Hi Leilani,

For the edge-current demo, set $m=1$, not 2.2.

In our two-band model of a square crystal, each electron wave $(k_x,k_y)$ has an arrow $\mathbf d=(\sin k_x,\ \sin k_y,\ m+\cos k_x+\cos k_y)$. Its direction $\hat d$ is a point on a sphere. The net number of times all the waves together wrap that sphere gives the net number of one-way edge channels.

The grey frame is a quarter of the sphere, flattened so that areas stay true: $\frac{\pi}{2}\times2=\pi$, out of $4\pi$. By symmetry, one quarter of the waves is enough.

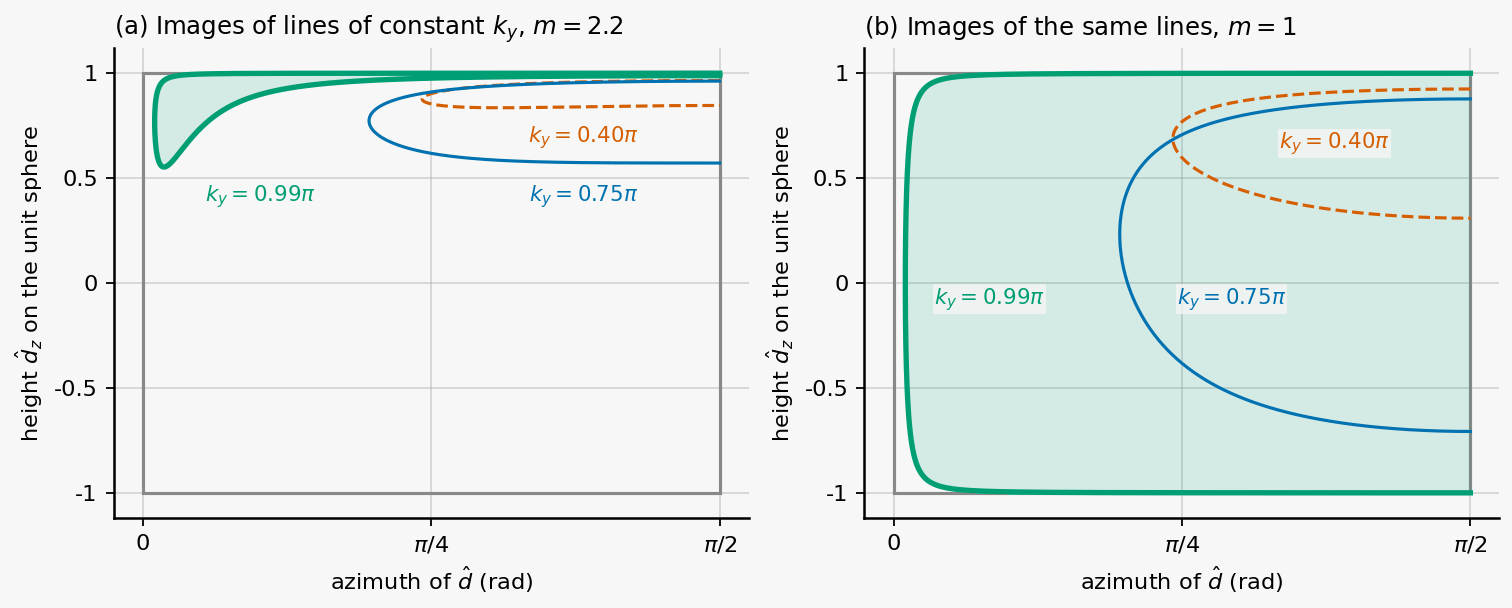

Each curve fixes $k_y$ and runs $k_x$ from 0 to $\pi$. With the right edge, it encloses the net area covered since $k_y=0$.

In (a), follow the lower right-hand ends from orange to blue to green. They sink, then turn back up, and the enclosed area closes to nothing at $k_y=\pi$. No wrap, no net channel.

In (b), follow the same three ends. This time the green area practically fills the frame, and completely so at $k_y=\pi$. Four such quarters make one full wrap: one channel.

The last wave, $k_x=k_y=\pi$, decides which way the ends go. Its arrow has height $m-2$, so if you need to raise $m$ from 1, stay below 2.

Best,
Tomasz